# Ge condensation in a SiGe nanowire: core radius, oxide radius and limit

## Problem

A long cylindrical wire of $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ has the initial radius $R_i$ = 100 nm and the initial Ge fraction $x_i$ = 0.05. It carries no oxide at the start. Oxidation turns Si into $\mathrm{SiO_2}$ and rejects all Ge into the core, until the mean Ge fraction of the core is $x_f$ = 0.20.

**Conventions**

- $x$ is the atomic fraction Ge/(Si + Ge), averaged over the cross-section of the core.
- $R_f$ is the radius of the remaining SiGe core. $R_{ox}$ is the outer radius of the oxide, measured from the wire axis.
- The oxide thickness is $t_{ox} = R_{ox} - R_f$.
- $r$ is the volume of oxide per Si atom divided by the volume of solid silicon per Si atom.

**Premises of the model**

1. No Ge enters the oxide or leaves the wire, and no Si leaves except into the oxide.
2. The axial length is fixed for core and oxide, and no atoms move along the axis.
3. Core and oxide stay circular and concentric. The oxide is dense $\mathrm{SiO_2}$ and none of it is removed.
4. Si and Ge occupy the same volume $\Omega$ per atom in the alloy. Part (g) drops this premise.
5. All radii refer to one temperature.

**Assumed parameters**

| Quantity | Assumed value |
|---|---|
| Volume ratio $r$ | 2.25 |
| Atomic density $1/\Omega$ | 5 × 10²² cm$^{-3}$ |
| Surface-to-centre difference $\Delta$ in Ge fraction, part (f) | 0.06 |
| Volume coefficient $\beta$, part (g) | 0.13 |

The results that use these parameters belong to the model wire.

**Find**

(a) the core radius $R_f$;
(b) the outer radius $R_{ox}$ and the thickness $t_{ox}$;
(c) the fraction of the Si that is oxidised, and the $\mathrm{O_2}$ taken up per unit length;
(d) the radii at the condensation limit, $x_f = 1$;
(e) the error in $x_f$ caused by an error of 1 nm in either radius;
(f) the centre and surface compositions for a parabolic Ge profile;
(g) the change in the radii when the atomic volume depends on composition.

## Solution

### (a) Core radius from Ge conservation

A core of radius $R$ holds $\pi R^2/\Omega$ atoms per unit length. Of these,

$$n_{\rm Ge} = \frac{\pi x R^2}{\Omega}$$

are Ge. Premise 1 keeps $n_{\rm Ge}$ constant, and premise 4 keeps $\Omega$ constant. Hence

$$x_f R_f^2 = x_i R_i^2, \qquad R_f = R_i\sqrt{\frac{x_i}{x_f}} .$$

Insert the data:

$R_f$ = (100 nm) × (0.05/0.20)$^{1/2}$ = **50.0 nm**.

The volume ratio $r$ does not enter this result.

### (b) Outer radius from Si conservation

The Si lost by the core, per unit length, is

$$n_{\rm Si} = \frac{\pi}{\Omega}\left[(1-x_i)R_i^2 - (1-x_f)R_f^2\right].$$

The two terms in $x$ cancel by Ge conservation:

$$n_{\rm Si} = \frac{\pi}{\Omega}\left(R_i^2 - R_f^2\right).$$

The lost cross-section therefore counts Si atoms alone, although the original alloy contained Ge throughout.

Each lost Si atom makes an oxide volume $r\Omega$. At fixed length, the oxide ring has the area

$$\pi\left(R_{ox}^2 - R_f^2\right) = r\Omega\, n_{\rm Si} = \pi r\left(R_i^2 - R_f^2\right),$$

so that

$$R_{ox}^2 = R_f^2 + r\left(R_i^2 - R_f^2\right).$$

Numbers:

- lost core area: $\pi(R_i^2-R_f^2)$ = 2.36 × 10⁴ nm²;
- oxide area: 2.25 times this, or 5.30 × 10⁴ nm²;
- outer radius: $R_{ox}$ = **139.2 nm**;
- thickness: $t_{ox}$ = **89.2 nm**.

The core boundary moves inward by 50.0 nm. The outer surface moves outward by 39.2 nm. The two displacements add up to $t_{ox}$.

### (c) Oxidised Si and oxygen uptake

The initial wire holds $\pi(1-x_i)R_i^2/\Omega$ Si atoms per unit length. Divide $n_{\rm Si}$ by this number and use $R_f^2/R_i^2 = x_i/x_f$:

$$f_{\rm Si} = \frac{1 - x_i/x_f}{1-x_i}.$$

The oxidised fraction is $f_{\rm Si}$ = **0.789**.

The reaction $\mathrm{Si + O_2 \to SiO_2}$ takes one $\mathrm{O_2}$ molecule per Si atom. The uptake per unit length is thus

$$n_{\rm O_2} = \frac{\pi}{\Omega}\left(R_i^2-R_f^2\right),$$

which gives **1.18 × 10⁶ molecules per nm** of wire.

### (d) Condensation limit

The core can lose Si until none is left. Set $x_f = 1$ in the result of (a):

$$R_{\rm lim} = R_i\sqrt{x_i}.$$

This gives $R_{\rm lim}$ = **22.4 nm**. The pure Ge core keeps the fraction $x_i$ of the initial cross-section.

For the outer radius, eliminate $R_f$ from the result of (b):

$$R_{ox}^2 = R_i^2\left[r - (r-1)\frac{x_i}{x_f}\right].$$

For $r>1$ this grows with $x_f$. Its largest value under the premises is reached at $x_f=1$:

$$R_{ox,\rm lim} = R_i\sqrt{r-(r-1)x_i},$$

or **147.9 nm**, with an oxide thickness of 125.5 nm.

The core radius $R_f$ is compared with the outer radius $R_{ox}$ as $x_f$ rises to 1, at fixed $R_i$ = 100 nm, $x_i$ = 0.05 and $r$ = 2.25. Both curves start at $R_i$, and the gap between them is the oxide thickness. Most of the outward growth is complete at the end point of (a) and (b), while the core still shrinks markedly beyond it.

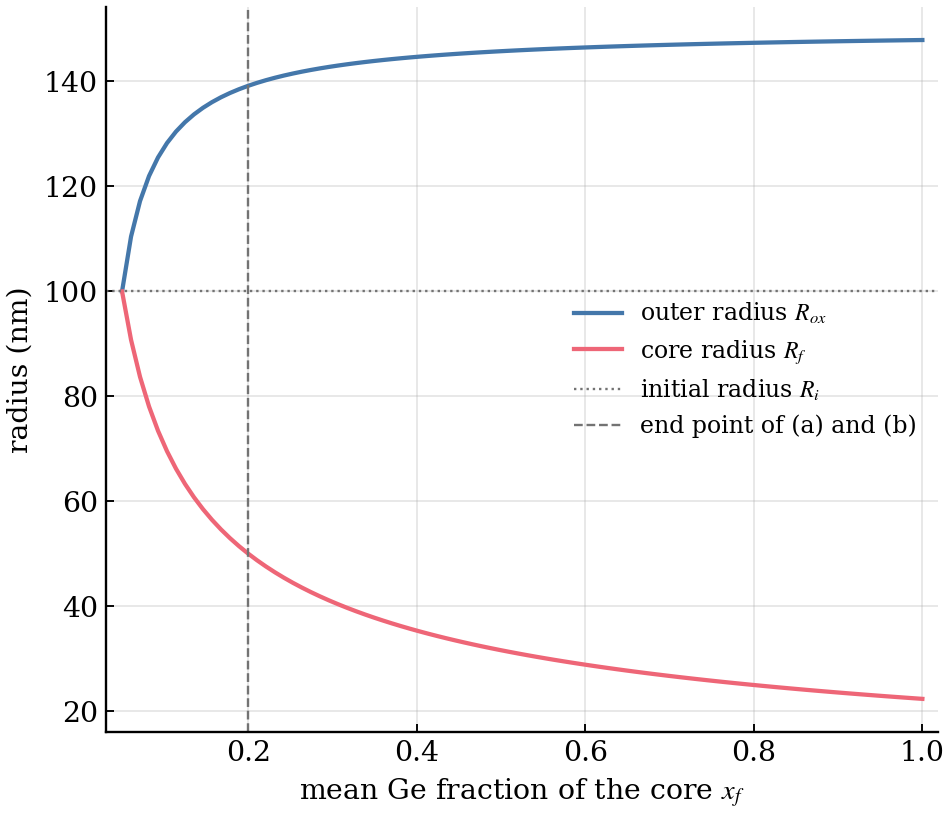

The same two formulas give the course of the process:

| $x_f$ | $R_f$ (nm) | $R_{ox}$ (nm) | $t_{ox}$ (nm) |
|---|---|---|---|
| 0.10 | 70.7 | 127.5 | 56.8 |
| 0.20 | 50.0 | 139.2 | 89.2 |
| 0.50 | 31.6 | 145.8 | 114.2 |
| 1 | 22.4 | 147.9 | 125.5 |

### (e) Composition from a measured radius

**Core radius.** From $x_f = x_iR_i^2/R_f^2$,

$$\left|\frac{dx_f}{dR_f}\right| = \frac{2x_f}{R_f}.$$

The slope is 0.00800 nm$^{-1}$. To first order, an error of 1 nm in $R_f$ shifts $x_f$ by **0.00800**.

**Outer radius.** Solve the last formula for $R_{ox}^2$ in (d) for the composition:

$$x_f = \frac{(r-1)\,x_i}{r - R_{ox}^2/R_i^2}.$$

Differentiate at fixed $r$, $x_i$ and $R_i$, and express the denominator through $x_f$:

$$\frac{dx_f}{dR_{ox}} = \frac{2R_{ox}\,x_f^2}{(r-1)\,x_i R_i^2}.$$

The slope is 0.0178 nm$^{-1}$. To first order, an error of 1 nm in $R_{ox}$ shifts $x_f$ by **0.0178**. With a reading that is too large by this amount, the full formula returns $x_f$ = 0.2196 in place of 0.20.

For equal reading errors, the core radius gives the smaller error in composition here. The reason follows from (b). At fixed $R_i$,

$$\left|\frac{dR_{ox}}{dR_f}\right| = \frac{(r-1)R_f}{R_{ox}},$$

which equals 0.449 at the end point. The outer surface moves less than the core boundary, so a given reading error stands for a larger step in composition.

### (f) Core with a Ge gradient

Let the Ge fraction rise from $x_c$ on the axis to $x_s = x_c + \Delta$ at the core boundary:

$$x(\rho) = x_c + \Delta\,\frac{\rho^2}{R_f^2}.$$

Conservation fixes the area average,

$$x_f = \frac{2}{R_f^2}\int_0^{R_f} x(\rho)\,\rho\,d\rho = x_c + \frac{\Delta}{2}.$$

Hence $x_c = x_f - \Delta/2$ and $x_s = x_f + \Delta/2$. With the assumed $\Delta$ = 0.06:

- axis: $x_c$ = **0.170**;
- core boundary: $x_s$ = **0.230**.

The radii from (a) and (b) are unchanged, because they depend on the total numbers of Ge and Si atoms.

The gradient does change when the boundary first becomes pure Ge. If $\Delta$ keeps its value, $x_s = 1$ occurs at the mean fraction $1-\Delta/2$, thus at

$$R_s = R_i\sqrt{\frac{x_i}{1-\Delta/2}}.$$

This is 22.7 nm, larger than $R_{\rm lim}$. The core then still contains the mean Si fraction $\Delta/2$ = 0.0300.

### (g) Composition-dependent atomic volume

Replace premise 4 by a linear law for the volume per atom in the core,

$$\Omega(x) = \Omega_{\rm Si}(1+\beta x),$$

for a core of uniform composition. The axial length remains fixed, so the cross-section takes up the whole change in volume. Ge conservation now reads

$$\frac{x_fR_f^2}{1+\beta x_f} = \frac{x_iR_i^2}{1+\beta x_i},$$

and therefore

$$R_f = R_i\sqrt{\frac{x_i}{x_f}\,\frac{1+\beta x_f}{1+\beta x_i}}.$$

The number of core atoms per unit length falls from $N_i = \pi R_i^2/\Omega(x_i)$ to $N_i x_i/x_f$. The difference is Si, and each Si atom yields the oxide volume $r\,\Omega_{\rm Si}$. Thus

$$R_{ox}^2 = R_f^2 + \frac{rR_i^2}{1+\beta x_i}\left(1-\frac{x_i}{x_f}\right).$$

For $\beta = 0$ both formulas return to those of (a) and (b). With the assumed $\beta$ = 0.13:

| Radius | Equal volumes (nm) | Linear law (nm) |
|---|---|---|
| $R_f$ at the end point | 50.0 | 50.5 |
| $R_{ox}$ at the end point | 139.2 | 139.0 |
| $R_{\rm lim}$ | 22.4 | 23.7 |

The core radius rises by 0.96 percent at the end point and by 6.0 percent at the limit. The correction grows along the process because the factor $1+\beta x_f$ grows with $x_f$.

## Result

Under premises 1 to 5, the wire reaches $x_f$ = 0.20 at $R_f$ = **50.0 nm**, inside an oxide of outer radius $R_{ox}$ = **139.2 nm**. Its condensation limit is a pure Ge core of radius **22.4 nm**.